# Equal lines and spaces at 240 nm pitch: which changes move the mask error factor?

**Question**

I image a grating of equal lines and spaces at 240 nm pitch with KrF light (248 nm) and a numerical aperture of 0.8. The mask is attenuated: its lines transmit a fraction 0.06 of the intensity with reversed phase. The source is a dipole, with each pole placed so that the zero order and one first order pass symmetrically through the pupil.

Suppose every space on the mask is 2 nm too wide, at wafer scale. How does the resulting error in the printed space respond if I

1. replace the attenuated lines by opaque ones and reset the dose to size,
2. raise the dose to 1.1 times its value at size,
3. stretch the pitch to 360 nm and leave the poles where they are,
4. stretch it to 480 nm, again with the poles left alone,
5. use 360 nm pitch and move the source onto the axis?

I'd like to see the sign and size from an argument first, and then from a calculation.

**Answer**

In your starting setup the printed error equals the mask error, to first order. Change 1 leaves that factor at 1, change 2 lowers it, change 3 leaves it at 1, change 4 doubles it and change 5 halves it. Change 5 has a catch: with your attenuated mask the middle of each line also clears, so the mask must change too.

## Model and conventions

I use scalar imaging in focus, a thin mask, point-like poles, a pupil that passes each captured order with unit amplitude, and a positive resist that clears where the exposure exceeds a fixed threshold. All lengths are at wafer scale. The mask space has width $s$, the printed space has width $S$, and $p$ is the pitch. The mask error is the same in every period. The mask error factor is

$$M=\frac{dS}{ds}\quad\text{at fixed pitch and dose.}$$

Lines have widths $p-s$ on the mask and $p-S$ on the wafer, so they have the same $M$.

Let the clear spaces have amplitude 1 and the lines a real amplitude $t$, with $-1<t<1$. For your mask $t=-\sqrt{T}=$ −0.245, where $T$ is the intensity transmittance. With $x=0$ at the centre of a space, the diffraction amplitudes are

$$a_0=t+(1-t)\frac{s}{p},\qquad a_m=a_{-m}=(1-t)\frac{\sin(m\pi s/p)}{m\pi}\quad(m\geq1).$$

At $s=p/2$ this gives

$$a_0=\frac{1+t}{2},\quad a_1=\frac{1-t}{\pi},\quad a_2=0,$$

$$\frac{da_0}{ds}=\frac{1-t}{p},\quad \frac{da_1}{ds}=0,\quad \frac{da_2}{ds}=-\frac{1-t}{p}.$$

So a small mask error changes the zero order, leaves the first order alone, and creates a second order that the perfect grating lacks.

The printed edge is at $x=S/2$. Holding the intensity there constant gives

$$M=-2\,\frac{\partial I/\partial s}{\partial I/\partial x}\bigg|_{x=S/2}.$$

## The starting point: two beams

With $q=2\pi/p$, one pole gives

$$I=|a_0+a_1e^{iqx}|^2=a_0^2+a_1^2+2a_0a_1\cos qx.$$

The opposite pole captures the other first order and gives the same intensity, so the average over both poles is this same $I$.

Printed to size, the edge is at $x=p/4$, where $\cos qx=0$ and $\sin qx=1$. Then

$$\frac{\partial I}{\partial s}=\frac{2a_0(1-t)}{p},\qquad \frac{\partial I}{\partial x}=-2a_0a_1q=-\frac{4a_0(1-t)}{p},$$

and therefore $M=1$. The background $t$ enters both derivatives through the same factor $a_0(1-t)$, which cancels. This needs $a_0\neq0$, which $t>-1$ guarantees.

## Predictions by reasoning

**1. Opaque lines.** The background changes the intensity at the edge, and hence the dose to size. It changes the effect of a mask error and the edge slope in the same proportion, though. Once the dose is reset, $M$ stays at 1.

**2. More dose.** The printed space widens and its edge moves into the darker part of the image. There the first order partly cancels the zero order, so a change in the zero order alters the intensity less. The edge slope is at its maximum at $x=p/4$ and so changes only to second order in the edge shift. Hence $M$ falls below 1, to first order in that shift.

**3. Pitch 360 nm, same poles.** What matters is which orders pass. Call the original pitch $p_0$. In units of the sine of the angle, one pole puts order $m$ at

$$u_m=-\frac{\lambda}{2p_0}+\frac{m\lambda}{p}.$$

Orders 0 and 1 are now at −0.517 and 0.172, inside the aperture. Order 2 is at 0.861 and order −1 at −1.21, both outside. It is still two-beam imaging, so $M$ stays at 1.

**4. Pitch 480 nm, same poles.** Orders 0, 1 and 2 are at −0.517, 0 and 0.517. All three pass, while orders −1 and 3 miss the pupil. The perfect grating has no second order, so its image still has the two-beam form. A mask error switches the second order on. Its amplitude is negative for a widened space, and its interference with the zero order at the edge carries $\cos 2qx=-1$. The two signs multiply to a plus, so the second order adds as much intensity as the change in the zero order does. The factor doubles to $M=2$.

**5. Pitch 360 nm, source on the axis.** Orders ±1 are at ±0.689 and pass; orders ±2 do not. Two first orders give the field twice the edge slope that one would give, while the change in the zero order is the same. The factor halves to $M=1/2$.

You can't reach this last case at 240 nm by moving the source. The two first orders are $2\lambda/p$ apart and the pupil is $2\,\mathrm{NA}$ wide, so capturing both requires $p\geq\lambda/\mathrm{NA}=$ 310 nm.

## Predictions by calculation

**Change 1.** The intensity at the edge is $a_0^2+a_1^2$. It is 0.300 for the attenuated mask and 0.351 for the opaque one, relative to a fully clear mask. The dose to size therefore changes by a factor of 0.853, while $M=1$ for both.

**Change 2.** Keep $s=p/2$ but let the printed edge be anywhere. With $c=\cos(\pi S/p)$ and $r=a_1/a_0$, the two derivatives give

$$M=\frac{1+rc}{\sqrt{1-c^2}},\qquad r=\frac{2}{\pi}\,\frac{1-t}{1+t}.$$

Near $c=0$ this is $M\approx1+rc$, and more dose means $c<0$. If the dose is $D$ times the dose to size, the intensity at the edge must be $(a_0^2+a_1^2)/D$, so

$$c=\frac{a_0^2+a_1^2}{2a_0a_1}\left(\frac1D-1\right).$$

For $D=$ 1.1 this gives $c=$ −0.0910, a printed space of 127 nm and $M=$ 0.908. The same relative overdose on an opaque mask gives $M=$ 0.941. The background drops out at size, but it matters away from size: the attenuated mask has the larger $r$, and here its factor falls further.

Dose $D$, relative to each mask's own dose to size, is varied in the plot of $M$ for two-beam imaging, with equal lines and spaces on the mask at 240 nm pitch and an intensity transmittance of 0.06 for the attenuated lines. The two curves cross at $M=1$ at the dose to size. Overdose lowers $M$ and underdose raises it, in both directions more strongly for the attenuated mask.

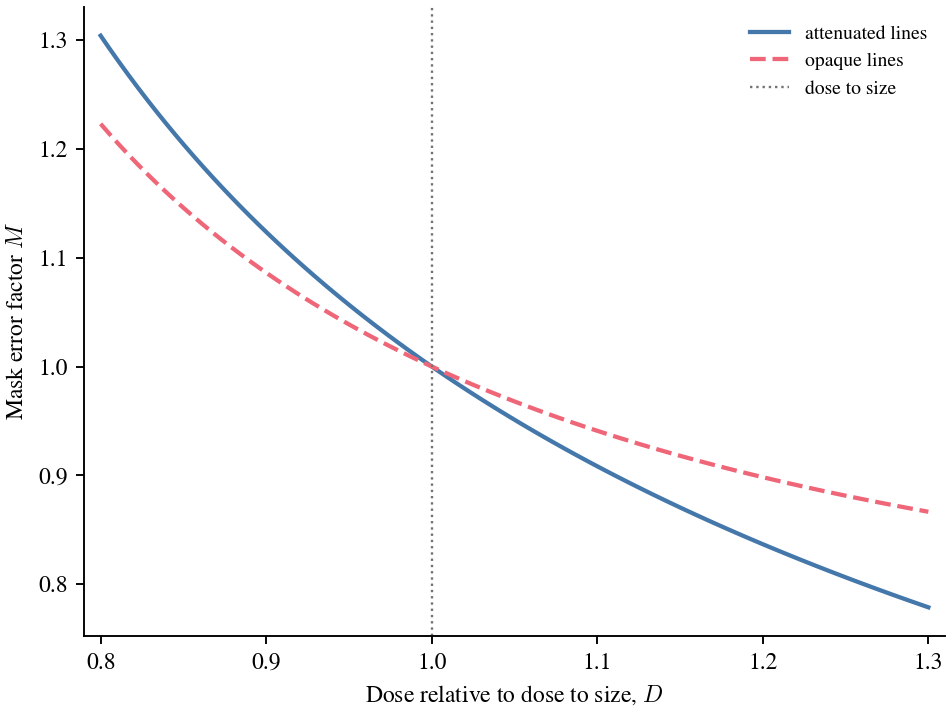

**Change 3.** The two-beam derivation contains $p$ as a free symbol, so it gives $M=1$ again. The intensity at the edge doesn't depend on pitch at equal lines and spaces, so the dose to size is also unchanged.

**Change 4.** With orders 0, 1 and 2,

$$I=a_0^2+a_1^2+a_2^2+2a_1(a_0+a_2)\cos qx+2a_0a_2\cos2qx.$$

At $s=p/2$ and $x=p/4$,

$$\frac{\partial I}{\partial s}=2a_0\left(\frac{da_0}{ds}-\frac{da_2}{ds}\right)=\frac{4a_0(1-t)}{p},\qquad \frac{\partial I}{\partial x}=-\frac{4a_0(1-t)}{p},$$

which gives $M=2$.

**Change 5.** With orders −1, 0 and 1,

$$I=(a_0+2a_1\cos qx)^2.$$

At the edge,

$$\frac{\partial I}{\partial s}=\frac{2a_0(1-t)}{p},\qquad \frac{\partial I}{\partial x}=-4a_0a_1q=-\frac{8a_0(1-t)}{p},$$

which gives $M=1/2$, again for any allowed $t$.

Now the catch. The intensity at the edge is $a_0^2$, while the middle of the line receives $(a_0-2a_1)^2$. The line stays below threshold only if $a_1<a_0$, which means

$$t>-\frac{\pi-2}{\pi+2}.$$

For a phase-reversed background, that limits the intensity transmittance to less than 0.0493. Your mask exceeds this limit: the middle of its line receives 0.172, against 0.143 at the edge. The edge still obeys $M=1/2$, but the line is cleared along its middle. With opaque lines the corresponding values are 0.0187 and 0.250, so the line survives. I therefore use opaque lines for this case in the table.

## Check with the full mask error

The factors above are derivatives. To test them at your finite error, I widened the mask space by 2 nm, recomputed all the captured amplitudes, and solved for the new edge at unchanged threshold and dose.

| Case | Captured orders, one pole | $M$ | $M$ × mask error (nm) | Full shift of $S$ (nm) |
|---|---|---:|---:|---:|
| Starting setup, 240 nm | 0, 1 | 1 | 2 | 1.95 |
| 1. Opaque lines, dose reset | 0, 1 | 1 | 2 | 1.97 |
| 2. Dose raised to 1.1 times | 0, 1 | 0.908 | 1.82 | 1.77 |
| 3. 360 nm, same poles | 0, 1 | 1 | 2 | 1.96 |
| 4. 480 nm, same poles | 0, 1, 2 | 2 | 4 | 4.04 |
| 5. 360 nm, on axis, opaque lines | −1, 0, 1 | 1/2 | 1 | 1.00 |

In every row the full shift agrees with the first-order prediction to within 5 percent.

To predict another change, first list the orders that pass, including any second order that is absent from the perfect grating. Then ask whether the mask still has equal lines and spaces and the edge still prints at $p/4$. If both hold, and only the zero order and one or both first orders pass, $M$ is 1 or 1/2 for any real background with $-1<t<1$.